# Contact resistivity of a projected line cell from resistance against length

A projected line cell has a GeTe line of width $W$ lying on a conducting liner. An amorphous segment of length $L$ interrupts the crystalline line, and current bypasses it through the liner. To do so, it must leave one crystalline arm through the interface and enter the other the same way. The task is to infer two parameters from resistance readings: the liner's sheet resistance $R_s$ and the contact resistivity $r_c$ between crystalline GeTe and liner.

The system is a model of GeTe on an oxidised metal nitride liner. All data below are made for the exercise and rounded as readings are.

## The data

Five cells share the width $W$ = 100 nm and the arm length $d$ = 500 nm on each side of the segment. Their low-voltage resistances are:

| Cell | $L$ (nm) | $R$ (kΩ) |
|---|---|---|
| 1 | 50 | 84.6 |
| 2 | 100 | 103.2 |
| 3 | 150 | 124.5 |
| 4 | 200 | 143.4 |
| 5 | 300 | 184.6 |

Three independent errors of zero mean are stated as standard deviations:

- Each resistance has its own independent error, $\sigma_R$ = 1.0 kΩ, rounding included.
- All lengths share one unknown shift $\delta$, with $\sigma_\delta$ = 8 nm. The true length is $L+\delta$.
- All cells share one width error, with $\sigma_W$ = 3 nm.

## The forward model

The premises are these:

1. The amorphous segment carries no current.
2. Each crystalline arm is an equipotential, and the leads add no resistance.
3. The liner has the same $R_s$ under the arms as under the segment. It is thin enough for its potential to depend on the position along the line alone.
4. The interface is ohmic. A voltage $V$ across it drives the current density $V/r_c$, so $r_c$ has the unit Ω cm² and includes the oxide between GeTe and nitride.
5. The leads touch the arms, and the liner ends where the arms end.

**One end of the segment.** Let $s$ run from the segment's edge into the arm that collects the current, and set that arm's potential to zero. The liner has potential $V(s)$ and carries the current $I(s)$ towards increasing $s$. Ohm's law in the liner and the loss of current into the arm give

$$I=-\frac{W}{R_s}\frac{dV}{ds},\qquad \frac{dI}{ds}=-\frac{W}{r_c}V .$$

Inserting the first equation into the second yields

$$\frac{d^2V}{ds^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{r_c}{R_s}} .$$

The transfer length $L_T$ sets how far the current spreads under the arm. No current leaves the liner at its outer end, so $dV/ds=0$ at $s=d$, and

$$V(s)=V(0)\,\frac{\cosh[(d-s)/L_T]}{\cosh(d/L_T)} .$$

The current entering at $s=0$ is $I(0)=\dfrac{W V(0)}{R_sL_T}\tanh(d/L_T)$. The end therefore adds the resistance

$$R_{\rm end}=\frac{V(0)}{I(0)}=\frac{R_sL_T}{W}\coth\frac{d}{L_T}=\frac{\sqrt{R_sr_c}}{W}\coth\frac{d}{L_T}.$$

For long arms, $d/L_T\to\infty$, the hyperbolic cotangent tends to 1.

**The whole cell.** The other end has the same resistance, because reversing the signs of voltage and current maps one end onto the other. Between the ends lies a liner strip of resistance $R_sL/W$. For long arms the sum is

$$R=\frac{R_sL+2\sqrt{R_sr_c}}{W}=\frac{R_s}{W}\,(L+2L_T).$$

The offset equals the resistance of two transfer lengths of liner.

## Why one length is not enough

Take a single reading $R$ at a single length $L$. For any trial value $0<R_s<RW/L$, the choice

$$r_c=\frac{(RW-R_sL)^2}{4R_s}$$

reproduces the reading. One cell thus fixes a curve in the plane of $R_s$ and $r_c$, not a point.

Two or more lengths give a straight line $R=aL+b$ with

$$a=\frac{R_s}{W},\qquad b=\frac{2\sqrt{R_sr_c}}{W}.$$

For positive $a$ and $b$ these relations have one solution:

$$R_s=aW,\qquad L_T=\frac{b}{2a},\qquad r_c=R_sL_T^2=\frac{b^2W}{4a}.$$

## The inversion

The resistance errors have equal variance, so the least-squares fit gives all $n=5$ readings equal weight. With the means $\bar L$ and $\bar R$,

$$S=\sum_i(L_i-\bar L)^2,\qquad a=\frac{1}{S}\sum_i(L_i-\bar L)(R_i-\bar R),\qquad b=\bar R-a\bar L .$$

The steps in numbers are:

1. The mean length is $\bar L$ = 160 nm, and $S$ = 37000 nm².
2. The slope is $a$ = 0.401 kΩ/nm.
3. The intercept is $b$ = 63.9 kΩ.
4. The sheet resistance is $R_s=aW$ = 40.1 kΩ per square.
5. The transfer length is $L_T=b/(2a)$ = 79.7 nm.
6. The contact resistivity is $r_c=R_sL_T^2$ = 2.55 × 10⁻⁶ Ω cm².

**Check of the straight line.** The sum of squared residuals divided by $\sigma_R^2$ is 1.9. Its expected value is $n-2=3$ if the line is right and the errors are as stated. The scatter is below that expectation, so it gives no reason to add a term to the model.

The fitted line reaches zero resistance at $L=-2L_T$ = −159 nm and passes through the offset $b$ = 63.9 kΩ at $L=0$. The plot shows it with the five readings, for the fixed width $W$ = 100 nm and arm length $d$ = 500 nm; the part at negative $L$ is an extrapolation only.

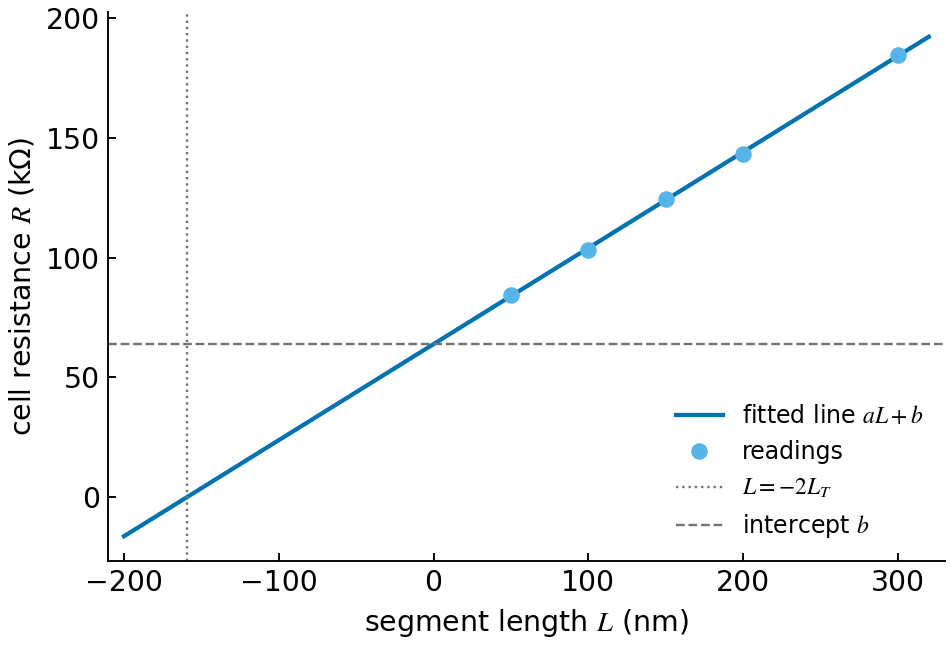

**Check of the long arms.** With the inferred $L_T$, the factor $\coth(d/L_T)$ exceeds 1 by 7.1 × 10⁻⁶. This changes the offset by less than a hundredth of $\sigma_R$.

The check is not circular. Without the long-arm premise, the data require $L_T\coth(d/L_T)=b/(2a)$. The left side increases with $L_T$, so there is one solution. Solving this equation numerically returns the transfer length above to within one part in ten thousand.

## How the reading errors carry through

Write the fitted line as $\hat R(x)=\bar R+a(x-\bar L)$. The errors of $\bar R$ and $a$ are uncorrelated, because their covariance is proportional to $\sum_i(L_i-\bar L)=0$. Their variances are $\sigma_R^2/n$ and $\sigma_R^2/S$. Hence

$$\sigma_{\hat R}(x)=\sigma_R\sqrt{\frac1n+\frac{(x-\bar L)^2}{S}} .$$

This one function gives the errors of both interface parameters. To first order, and with $b=2aL_T$,

$$\frac{\Delta L_T}{L_T}=\frac{\Delta b}{b}-\frac{\Delta a}{a}=\frac{\Delta b-2L_T\,\Delta a}{b}=\frac{\Delta\hat R(-2L_T)}{b},$$

$$\frac{\Delta r_c}{r_c}=\frac{2\Delta b}{b}-\frac{\Delta a}{a}=\frac{2(\Delta b-L_T\,\Delta a)}{b}=\frac{2\,\Delta\hat R(-L_T)}{b}.$$

The relative error of $L_T$ is thus the error of the line extrapolated to $x=-2L_T$, where the line reaches zero, divided by $b$. The relative error of $r_c$ is twice the error of the line extrapolated to $x=-L_T$, divided by $b$. The relative standard errors from the readings are

$$\frac{\sigma_R}{a\sqrt S}\ \text{for }R_s,\qquad
\frac{\sigma_R}{b}\sqrt{\frac1n+\frac{(\bar L+2L_T)^2}{S}}\ \text{for }L_T,$$

$$\frac{2\sigma_R}{b}\sqrt{\frac1n+\frac{(\bar L+L_T)^2}{S}}\ \text{for }r_c .$$

Treating the errors of $a$ and $b$ as independent would be wrong. Their covariance is $-\sigma_R^2\bar L/S$, which is negative, and it raises the error of $r_c$.

## How the shared errors carry through

**Length.** If the true lengths are $L_i+\delta$, the slope stays the same and the true intercept is $b-a\delta$. Then

$$L_T(\delta)=\frac{b}{2a}-\frac{\delta}{2},\qquad
\frac{r_c(\delta)}{r_c(0)}=\left(1-\frac{\delta}{2L_T}\right)^2=1-\frac{\delta}{L_T}+\frac{\delta^2}{4L_T^2},$$

where $L_T$ on the right of the second relation means $L_T(0)$. To first order, the relative errors are $\sigma_\delta/(2L_T)$ for $L_T$ and $\sigma_\delta/L_T$ for $r_c$. At $\delta=\sigma_\delta$ the quadratic term is 0.0025, against 0.10 for the magnitude of the linear one.

A length shift leaves the residuals unchanged. A good fit therefore says nothing about $\delta$.

**Width.** At fixed $a$ and $b$, both $R_s$ and $r_c$ are proportional to $W$. Each takes the relative error $\sigma_W/W$. The width cancels from $L_T$.

**Total.** The three sources are independent, so their squared contributions add:

| Relative error (%) | $R_s$ | $L_T$ | $r_c$ |
|---|---|---|---|
| Readings | 1.3 | 2.7 | 4.1 |
| Shared length | 0 | 5.0 | 10 |
| Shared width | 3.0 | 0 | 3.0 |
| Total | 3.3 | 5.7 | 11 |

The inferred parameters, with one standard error, are:

- $R_s$ = 40.1 ± 1.3 kΩ per square
- $L_T$ = 79.7 ± 4.5 nm
- $r_c$ = 2.55 × 10⁻⁶ ± 2.9 × 10⁻⁷ Ω cm²

The shared length error is the largest contribution to the error of $r_c$. Perfect resistance readings would lower the total from 11.3 % to 10.5 %. A better length calibration attacks the larger part.

## What the length error cannot spoil

Suppose a sixth cell of the same width has a stated length of 120 nm, with the same shift $\delta$. Its true resistance is $a(L+\delta)+(b-a\delta)=aL+b$, so the shift cancels. The predicted resistance is 112.0 kΩ, with the standard error $\sigma_{\hat R}(L)$ = 0.49 kΩ.

The same data can thus predict a resistance well while determining the contact resistivity less well. The prediction needs the sum of liner and interface terms, whereas $r_c$ needs their separation.

## Which cells are dominated by the offset

The offset's share of the cell resistance is

$$f=\frac{2L_T}{L+2L_T}.$$

It exceeds one half when $L<2L_T$, here 159 nm. For the inferred central value, this holds for cells 1 to 3. The share falls from 76 % in cell 1 to 35 % in cell 5.

Neglecting the offset in cell 1 would give an apparent sheet resistance $RW/L$ = 169 kΩ per square. The fit gives 40.1 kΩ per square.

## Consequence for drift

Under the premise of an insulating segment, the amorphous resistivity does not appear in $R$. Its drift leaves $R$ unchanged as long as the premise holds. A change in $r_c$ does enter. Differentiating the cell formula at fixed $R_s$, $L$ and $W$ gives

$$\frac{\partial\ln R}{\partial\ln r_c}=\frac{L_T}{L+2L_T}=\frac f2 .$$

The factor one half comes from the square root. It also has an energetic meaning. For long arms, the voltage and the current in the liner both decay as $e^{-s/L_T}$, and the interface at one end dissipates

$$\int_0^\infty\frac{W V^2}{r_c}\,ds=\frac{I(0)^2R_sL_T}{2W}.$$

This is half of the end's total power $I(0)^2R_{\rm end}$. The liner under the arm dissipates the other half. The fraction of the cell's power dissipated in the two interfaces is therefore $f/2$, equal to the sensitivity.

As a model of interface drift, let $r_c$ grow as $t^{\nu}$ with an assumed exponent $\nu$ = 0.1, while $R_s$ and $L$ stay constant. The local drift exponent of the cell is then

$$\frac{d\ln R}{d\ln t}=\frac{\nu L_T}{L+2L_T}.$$

At the inferred transfer length it is 0.038 for cell 1 and 0.017 for cell 5. It stays below $\nu/2$ for every positive $L$. Within this model a longer segment dilutes interface drift, at the price of a higher resistance.